**Question.** For two eigenstates $a$ and $b$ of the Dirac equation in one central potential I have met the identity

$$\frac{W_a-W_b}{\hbar c}\int_0^\infty r^k(P_aP_b+Q_aQ_b)\,dr=\int_0^\infty r^{k-1}\big[(\kappa_a-\kappa_b)(P_aQ_b+Q_aP_b)-k(P_aQ_b-Q_aP_b)\big]dr .$$

Which sign convention does it belong to, why does it make the length and velocity forms of an electric multipole equal, and how does it work out for the 6s–6p lines of gold in a model potential?

---

**Answer.** The five problems below build it up, each with its solution.

**Conventions.** The Hamiltonian is $H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r)$, with $V$ real, local and the same for both states. $W$ includes the rest energy. The states are

$$\psi=\frac1r\begin{pmatrix}P(r)\,\chi_{\kappa\mu}\\ iQ(r)\,\chi_{-\kappa\mu}\end{pmatrix},\qquad \boldsymbol\sigma\cdot\mathbf L\,\chi_{\kappa\mu}=-\hbar(\kappa+1)\chi_{\kappa\mu},\qquad \sigma_r\chi_{\kappa\mu}=-\chi_{-\kappa\mu},$$

with real $P,Q$ and $\sigma_r=\boldsymbol\sigma\cdot\mathbf r/r$. Thus $\kappa=-1$ is s$_{1/2}$, $\kappa=1$ is p$_{1/2}$ and $\kappa=-2$ is p$_{3/2}$.

## Problem 1: the radial equations

*Derive the first-order equations for $P$ and $Q$ in this convention.*

**Solution.** Use $\boldsymbol\sigma\cdot\nabla=\sigma_r\left(\partial_r-\boldsymbol\sigma\cdot\mathbf L/(\hbar r)\right)$. Acting on the upper component it gives

$$\boldsymbol\sigma\cdot\nabla\,\frac Pr\chi_\kappa=\sigma_r\Big(\partial_r+\frac{\kappa+1}{r}\Big)\frac Pr\,\chi_\kappa=-\frac1r\Big(P'+\frac{\kappa}{r}P\Big)\chi_{-\kappa}.$$

Replacing $\kappa$ by $-\kappa$ and $P$ by $Q$ gives the action on the lower component. With $\mathbf p=-i\hbar\nabla$, the two rows of $H\psi=W\psi$ become

$$P'=-\frac{\kappa}{r}P+\frac{W-V+mc^2}{\hbar c}\,Q,\qquad Q'=\frac{\kappa}{r}Q-\frac{W-V-mc^2}{\hbar c}\,P. \tag{1}$$

## Problem 2: the off-diagonal identity

*Derive the identity in the question from (1), and state what is needed at the two ends of the integral.*

**Solution.** Differentiate the antisymmetric product $P_aQ_b-Q_aP_b$ and insert (1) for each derivative:

- The terms in $V$ cancel, because both states have the same $V$.
- The terms in $mc^2$ cancel as well: $P_a'Q_b$ and $-Q_aP_b'$ contribute opposite multiples of $Q_aQ_b$, and $P_aQ_b'$ and $-Q_a'P_b$ opposite multiples of $P_aP_b$.
- The energies leave their difference, and the terms in $1/r$ leave $\kappa_a-\kappa_b$.

The result holds at every $r$:

$$\frac{d}{dr}(P_aQ_b-Q_aP_b)=\frac{W_a-W_b}{\hbar c}(P_aP_b+Q_aQ_b)-\frac{\kappa_a-\kappa_b}{r}(P_aQ_b+Q_aP_b). \tag{2}$$

Multiply by $r^k$ and integrate. Integration by parts on the left gives

$$\Big[r^k(P_aQ_b-Q_aP_b)\Big]_0^\infty-k\int_0^\infty r^{k-1}(P_aQ_b-Q_aP_b)\,dr .$$

Let $V$ vanish at infinity and let both states be bound, with $|W|<mc^2$. The upper boundary term is then zero, since the functions decay exponentially.

Near the origin let $V\to-Z\hbar c\,\alpha/r$ with $Z\alpha<|\kappa|$ for both states. The regular solutions behave as $r^{\gamma}$ with $\gamma=\sqrt{\kappa^2-(Z\alpha)^2}$. The lower boundary term vanishes if $k+\gamma_a+\gamma_b>0$, which holds for every $k\ge0$.

Moving the remaining terms to one side gives

$$\boxed{\frac{W_a-W_b}{\hbar c}\int_0^\infty r^k(P_aP_b+Q_aQ_b)\,dr=\int_0^\infty r^{k-1}\big[(\kappa_a-\kappa_b)(P_aQ_b+Q_aP_b)-k(P_aQ_b-Q_aP_b)\big]dr} \tag{3}$$

So the identity has the right signs for the convention above. If the lower component is written with $-iQ$ instead of $iQ$, then $Q$ changes sign and so does the whole right side.

## Problem 3: a closed-form check

*Verify (3) with $k=1$ for $a=2\mathrm p_{3/2}$ and $b=1\mathrm s_{1/2}$ in the pure Coulomb potential $V=-Z\hbar c\,\alpha/r$.*

**Solution.** Put $\zeta=Z\alpha$, and measure lengths in $\hbar/(mc)$ and energies in $mc^2$. For $\kappa=-n$, equations (1) have the solution

$$P=r^\gamma e^{-\lambda r},\quad Q=\rho P,\quad W=\frac{\gamma}{n},\quad \lambda=\frac{\zeta}{n},\quad \rho=-\frac{\zeta}{n+\gamma},\quad \gamma=\sqrt{n^2-\zeta^2}.$$

Normalization factors multiply both sides of (3) alike, so they can be left out.

Here $\kappa_a-\kappa_b=-1$. The bracket in (3) becomes $-(P_aQ_b+Q_aP_b)-(P_aQ_b-Q_aP_b)=-2P_aQ_b$. Divide both sides by $\int P_aP_b\,dr$ and use

$$\frac{\int rP_aP_b\,dr}{\int P_aP_b\,dr}=\frac{\gamma_a+\gamma_b+1}{\lambda_a+\lambda_b},\qquad \lambda_a+\lambda_b=\frac{3\zeta}{2}.$$

What has to be shown is

$$\Big(\frac{\gamma_a}{2}-\gamma_b\Big)(1+\rho_a\rho_b)\,\frac{2(\gamma_a+\gamma_b+1)}{3\zeta}=\frac{2\zeta}{1+\gamma_b}.$$

Since $\zeta^2=1-\gamma_b^2$, the product of the ratios is $\rho_a\rho_b=(1-\gamma_b)/(2+\gamma_a)$. The left side is therefore

$$\frac{(\gamma_a-2\gamma_b)(3+\gamma_a-\gamma_b)(1+\gamma_a+\gamma_b)}{3\zeta(2+\gamma_a)}.$$

With $\gamma_a^2-\gamma_b^2=3$, the last two factors of the numerator multiply to $6+4\gamma_a+2\gamma_b$. The whole numerator is then $6(2+\gamma_a)(1-\gamma_b)$. The left side reduces to $2(1-\gamma_b)/\zeta=2\zeta/(1+\gamma_b)$, as required.

For $Z=79$, direct numerical integration of the two sides of (3) with these unnormalized functions gives 4.7273 and 4.7273.

The vanishing of the upper boundary term in Problem 2 can be followed by stopping both integrals of (3) at a finite radius $r_{\max}$, as plotted here for the same unnormalized functions with $k=1$ and $Z=79$. At finite $r_{\max}$ the right side lies above the left, and the gap is the size of the boundary term $r(P_aQ_b-Q_aP_b)$ at that radius. The gap closes as the functions decay, and both sides level off at the same value.

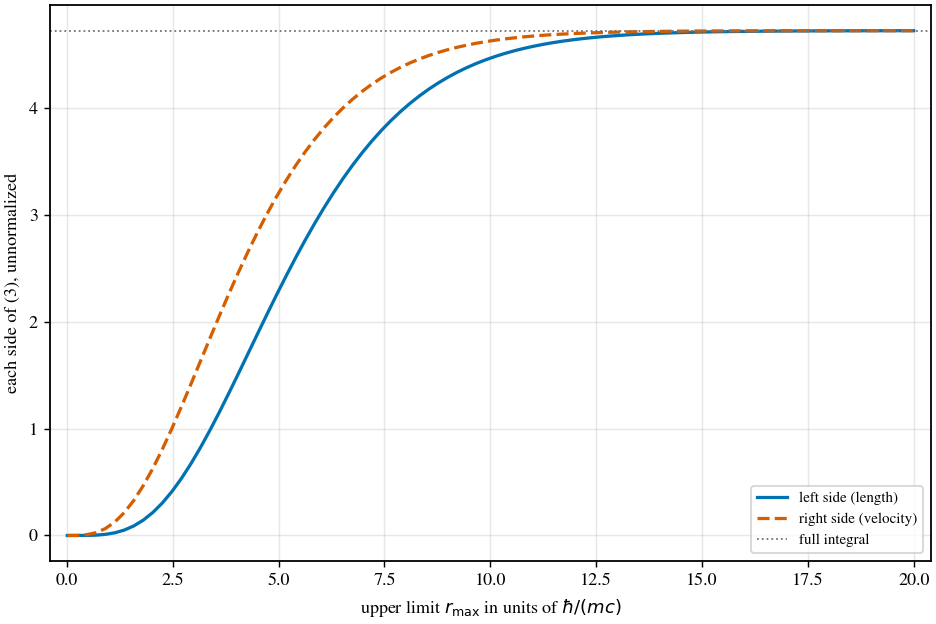

## Problem 4: why length equals velocity

*Let $f=r^kC_{kq}(\theta,\varphi)$, with $k\ge1$ an integer and $C_{kq}=\sqrt{4\pi/(2k+1)}\,Y_{kq}$. Show that (3) is the radial part of a commutator relation, and connect it with the two forms of the radiation coupling.*

**Solution.** The function $f$ commutes with $V$ and $\beta$, so

$$[H,f]=-i\hbar c\,\boldsymbol\alpha\cdot\nabla f,\qquad (W_a-W_b)\langle a|f|b\rangle=-i\hbar c\,\langle a|\boldsymbol\alpha\cdot\nabla f|b\rangle. \tag{4}$$

**Left side.** Define $A=\langle\chi_{\kappa_a}|C_{kq}|\chi_{\kappa_b}\rangle$. Because $\sigma_r$ commutes with $C_{kq}$ and $\sigma_r^2=1$, the lower spinors give the same $A$. Hence

$$\langle a|f|b\rangle=A\int_0^\infty r^k(P_aP_b+Q_aQ_b)\,dr .$$

**Right side.** As a multiplication operator,

$$\boldsymbol\sigma\cdot\nabla f=r^{k-1}\sigma_r\Big(kC_{kq}-\frac1\hbar[\boldsymbol\sigma\cdot\mathbf L,C_{kq}]\Big).$$

The eigenvalues of $\boldsymbol\sigma\cdot\mathbf L$ turn this into

$$\langle\chi_{\kappa_a}|\boldsymbol\sigma\cdot\nabla f|\chi_{-\kappa_b}\rangle=(\kappa_a-\kappa_b-k)\,r^{k-1}A,$$

$$\langle\chi_{-\kappa_a}|\boldsymbol\sigma\cdot\nabla f|\chi_{\kappa_b}\rangle=-(\kappa_a-\kappa_b+k)\,r^{k-1}A .$$

The first multiplies $iP_aQ_b$ and the second $-iQ_aP_b$. Their sum is

$$\langle a|\boldsymbol\alpha\cdot\nabla f|b\rangle=iA\int_0^\infty r^{k-1}\big[(\kappa_a-\kappa_b)(P_aQ_b+Q_aP_b)-k(P_aQ_b-Q_aP_b)\big]dr .$$

Inserted in (4), this is $\hbar c A$ times (3).

**Radiation coupling.** Take the long-wavelength electric multipole field as $\mathbf A=\mathcal A\,\nabla f\,e^{-i\omega t}$. It has no curl, and it has no divergence because $\nabla^2f=0$. For an electron of charge $-e$ the velocity coupling is $ec\,\boldsymbol\alpha\cdot\mathbf A$. By (4), the amplitude of its matrix element is

$$M_{\rm vel}=ec\mathcal A\,\langle a|\boldsymbol\alpha\cdot\nabla f|b\rangle=\frac{i e\mathcal A}{\hbar}(W_a-W_b)\langle a|f|b\rangle .$$

The same electric field $-\partial\mathbf A/\partial t$ follows from the scalar potential $\Phi=-i\omega\mathcal A f e^{-i\omega t}$. Its coupling $-e\Phi$ has the amplitude $M_{\rm len}=i\omega e\mathcal A\,\langle a|f|b\rangle$. For $\langle a|f|b\rangle\ne0$,

$$\frac{M_{\rm vel}}{M_{\rm len}}=\frac{W_a-W_b}{\hbar\omega}. \tag{5}$$

The two forms agree at the resonance $\hbar\omega=W_a-W_b$, where $W_a$ and $W_b$ belong to the same $V$ as the wave functions.

## Problem 5: the 6s–6p lines of gold in a model potential

*Compute the electric dipole integrals of 6s$_{1/2}$–6p$_{1/2}$ and 6s$_{1/2}$–6p$_{3/2}$ in both forms, for one electron in*

$$V(r)=-\frac{\hbar c\,\alpha}{r}\left[1+\frac{Z-1}{1+s\,(e^{r/d}-1)}\right],\qquad Z=79.$$

*The screening parameters are assumed: $s=4.2$ and $d=0.75\,a_0$.*

**Solution.** The potential tends to $-Z\hbar c\,\alpha/r$ at the origin and to $-\hbar c\,\alpha/r$ far out. The premises of Problem 2 are met, since $Z\alpha<1$.

**What (3) says here.** Let $a$ be the 6p state and $b$ the 6s state, with $k=1$ and $R=\int r(P_aP_b+Q_aQ_b)\,dr$.

For 6p$_{1/2}$, $\kappa_a-\kappa_b=2$ and

$$R=\frac{\hbar c}{W_a-W_b}\int_0^\infty(P_aQ_b+3Q_aP_b)\,dr. \tag{6}$$

For 6p$_{3/2}$, $\kappa_a-\kappa_b=-1$ and

$$R=-\frac{2\hbar c}{W_a-W_b}\int_0^\infty P_aQ_b\,dr. \tag{7}$$

In the second line the small component of the p state drops out of the velocity form.

**Solving for the states.** Put $r=r_0e^{x}$, $u=\sqrt r\,P$ and $w=\sqrt r\,Q$, so that $\int(P^2+Q^2)\,dr=\int(u^2+w^2)\,dx$. With the energy counted from $mc^2$, the radial Hamiltonian becomes

$$\begin{pmatrix}V&\hbar c\,r^{-1/2}(\kappa-D)\,r^{-1/2}\\ \hbar c\,r^{-1/2}(\kappa+D)\,r^{-1/2}&V-2mc^2\end{pmatrix},\qquad D=\frac{d}{dx}.$$

Expand $u$ and $w$ in functions $\sin y/y$ with $y=\pi(x-x_m)/\eta$, centred at the points $x_m=m\eta$. Evaluate products with functions of $r$ at these points. Then $D$ is the matrix

$$D_{mn}=\frac{(-1)^{m-n}}{(m-n)\,\eta}\quad(m\ne n),\qquad D_{mm}=0 .$$

The grid has 70 points with $\eta=0.21$ and $r_0=2 \times 10^{-5}\,a_0$. It reaches out to 39.3 $a_0$. Integrals over $r$ become sums over the components of normalized eigenvectors.

**Picking the levels.** For $V=0$ the eigenvalues, counted from zero energy, come in pairs of opposite sign, so half of them belong to positive energies. In the upper half of the spectrum, $n$ labels the levels of one $\kappa$ in order of energy, starting at $n=1$ for $\kappa=-1$ and at $n=2$ for $\kappa=-2$. The 6s state is the sixth of its series, and the 6p$_{3/2}$ state is the fifth. For $\kappa=1$ the matrix has, besides the levels $n=2$ to $5$, one spurious level below 6p$_{1/2}$ that does not belong to the radial equations. The 6p$_{1/2}$ state is therefore the sixth.

This assignment can be tested. With $V$ replaced by $-Z\hbar c\,\alpha/r$ on the same grid, the eigenvalues at these three positions agree with Sommerfeld's formula

$$W=mc^2\left[1+\left(\frac{Z\alpha}{6-|\kappa|+\gamma}\right)^2\right]^{-1/2}$$

after subtraction of $mc^2$, to a relative accuracy of 0.001.

**Results.** In the screened potential the 6s level lies 17.3 eV below $mc^2$. The two lines are as follows, with the magnitudes of $R$ given because the overall sign of an eigenvector is arbitrary.

| Upper state | $W_a-W_b$ (eV) | Vacuum wavelength (nm) | $\lvert R\rvert$, length ($a_0$) | $\lvert R\rvert$, velocity ($a_0$) |
|---|---|---|---|---|
| 6p$_{1/2}$ | 8.66 | 143 | 2.225 | 2.225 |
| 6p$_{3/2}$ | 10.7 | 116 | 2.167 | 2.167 |

The length column is the direct sum for $R$. The velocity column is the right side of (6) or (7), computed from the same eigenvectors and eigenvalues. For each line the two forms agree, sign included, to a relative accuracy of 0.001. These values belong to the model with its assumed screening.

The energies must come from the same potential as the functions. If another transition energy $\hbar\omega$ is put into the denominators of (6) and (7), the velocity value of $R$ is multiplied by $(W_a-W_b)/(\hbar\omega)$, the ratio in (5), while the length value stays as it is.